# Self-bias of an rf-driven wafer holder: which way, and how far?

**Question.** A Si wafer lies on a capacitively coupled holder during magnetron deposition of Ta in argon. The rf voltage across the wafer sheath has amplitude $V_1=$ 20 V. The electron temperature is an assumed 3 V. How does the self-bias respond if, one at a time,

- (a) $V_1$ is raised to 40 V,
- (b) $T_e$ is raised to an assumed 4 V,
- (c) krypton replaces argon,
- (d) the plasma density doubles?

And (e): which $V_1$ cancels the effect of (b)?

All quantities not named in a change stay fixed.

## Model

Conventions: $T_e=k_BT/e$ in volts; $V$ is the wafer surface potential relative to the sheath edge; current densities are magnitudes.

Premises:

- $V(t)=V_{dc}+V_1\sin\omega t\le 0$ throughout the cycle.
- Maxwellian electrons follow $V(t)$ instantaneously. With sheath-edge density $n_s$,
$$J_e=en_s\sqrt{\frac{eT_e}{2\pi m_e}}\;e^{V/T_e}.$$
- Cold, singly charged gas ions of mass $M$ enter at the Bohm speed and give a constant $J_i=en_s\sqrt{eT_e/M}$.
- The surface emits no electrons. Wafer and film have no internal voltage drop.

Without rf, $J_e=J_i$ gives the floating potential
$$V_f=-\Lambda T_e,\qquad \Lambda=\tfrac12\ln\frac{M}{2\pi m_e}.$$

In the periodic state the series capacitor forces zero mean current. The displacement current averages to zero, so $\langle J_e\rangle=J_i$. With $x=V_1/T_e$ and
$$\frac1{2\pi}\int_0^{2\pi}e^{x\sin\theta}\,d\theta=I_0(x),$$
the balance is $e^{V_{dc}/T_e}I_0(x)=e^{V_f/T_e}$, hence
$$\boxed{V_{dc}=V_f-T_e\ln I_0(V_1/T_e)}$$

For $x\to\infty$ the integral is dominated by $\theta=\pi/2$. There $\sin\theta\approx1-\varphi^2/2$ with $\varphi=\theta-\pi/2$, and the Gaussian integral gives $I_0\to e^x/\sqrt{2\pi x}$. So
$$V_{dc}\to V_f-V_1+\frac{T_e}{2}\ln\frac{2\pi V_1}{T_e}.$$

## Prediction by reasoning

**(a) Larger amplitude: more negative, by less than the rise $\Delta V_1$.** $I_0$ grows with $x$, so the bias must fall. Suppose it fell by the full $\Delta V_1$. Then $V$ would change by $-\Delta V_1(1-\sin\omega t)\le0$, and too few electrons would arrive. The fall is therefore smaller. The large-amplitude form puts the shortfall at $\tfrac12T_e\ln2$ for a doubling.

**(b) Hotter electrons: more negative, by less than $\Lambda\,\Delta T_e$.** Keep the old $V(t)$ for a moment. The ratio $J_e/J_i=e^{\Lambda+V/T_e}$ rises wherever $V<0$, so the bias must fall. Two parts compete:

- $V_f$ falls by $\Lambda\,\Delta T_e$.
- The rf part $-T_e\ln I_0(V_1/T_e)$ becomes less negative. Its $T_e$-derivative is $x\,I_1/I_0-\ln I_0$. This is positive, because $\ln I_0$ is strictly convex and vanishes at $x=0$.

**(c) Heavier ion: more negative, independent of $V_1$.** Slower ions carry less current, so fewer electrons are needed. Only $V_f$ moves:
$$\Delta V_{dc}=-\frac{T_e}{2}\ln\frac{M_{Kr}}{M_{Ar}}.$$

**(d) Doubled density: no shift.** $J_e$ and $J_i$ both scale with $n_s$.

**(e) Compensation: lower $V_1$ by more than the shift in (b).** By (a), each volt of amplitude moves the bias by less than a volt.

## Calculation

Masses: $M_{Ar}=$ 39.948 amu, $M_{Kr}=$ 83.798 amu. Initial state: $V_f=$ -14.04 V, $V_{dc}=$ -28.50 V.

Local slopes, using $I_0'=I_1$:
$$\frac{\partial V_{dc}}{\partial V_1}=-\frac{I_1(x)}{I_0(x)},\qquad
\frac{\partial V_{dc}}{\partial T_e}=-\Lambda-\ln I_0(x)+x\frac{I_1(x)}{I_0(x)}.$$
Initially they are -0.92 and -3.35, both in volts per volt. For the finite changes, use the boxed result:

| Change | New $V_{dc}$ (V) | Shift (V) |
|---|---:|---:|
| (a) $V_1$ to 40 V | -47.42 | -18.93 |
| (b) $T_e$ to 4 V | -31.93 | -3.44 |
| (c) Ar to Kr | -29.61 | -1.11 |
| (d) $n_s$ doubled | -28.50 | 0 |

- In (a), the large-amplitude form gives a shift of -18.96 V.
- In (b), the floating part contributes -4.68 V and the rf part 1.24 V.
- For (e), solve $T_e\ln I_0(V_1/T_e)=V_f-V_{dc}$ with the new $T_e$ and $V_f$ but the initial $V_{dc}$. The result is $V_1=$ 16.09 V, a reduction of 3.91 V.

**Check of the premise $V\le0$.** The peak potential is $V_{dc}+V_1$. In (a) it is -7.42 V. It rises with $V_1$, since the bias falls by less than the amplitude grows; the initial peak is therefore lower still. Changes (b) and (c) lower it further from the initial value, (d) leaves it there, and (e) lowers it through $V_1$. All five answers stay within the model.

The plot below shows $V_{dc}$ against $V_1$ for argon at $T_e=$ 3 V and 4 V, and for krypton at $T_e=$ 3 V. Krypton shifts the argon curve down by the same amount at every amplitude, whereas the gap opened by hotter electrons narrows as $V_1$ grows. The curve for hotter electrons meets the initial bias at $V_1=$ 16.09 V, the compensation point of (e).

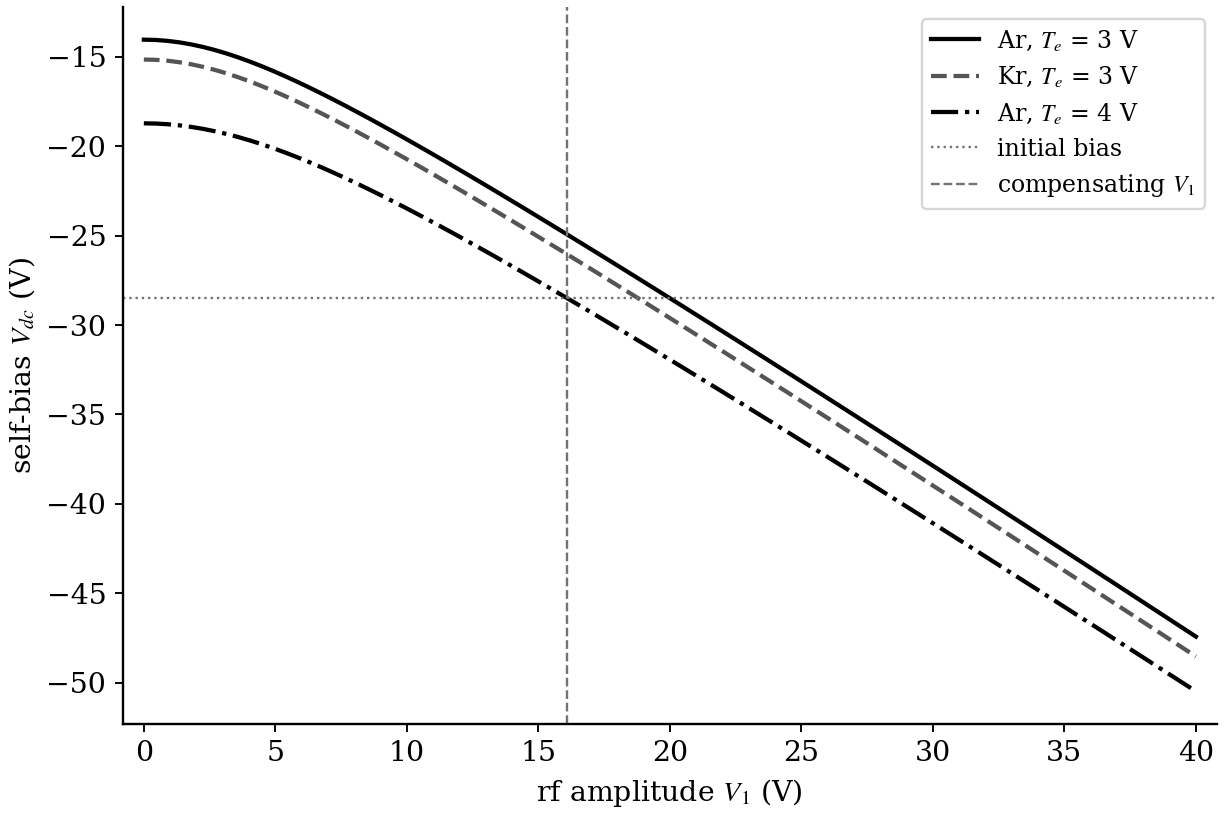

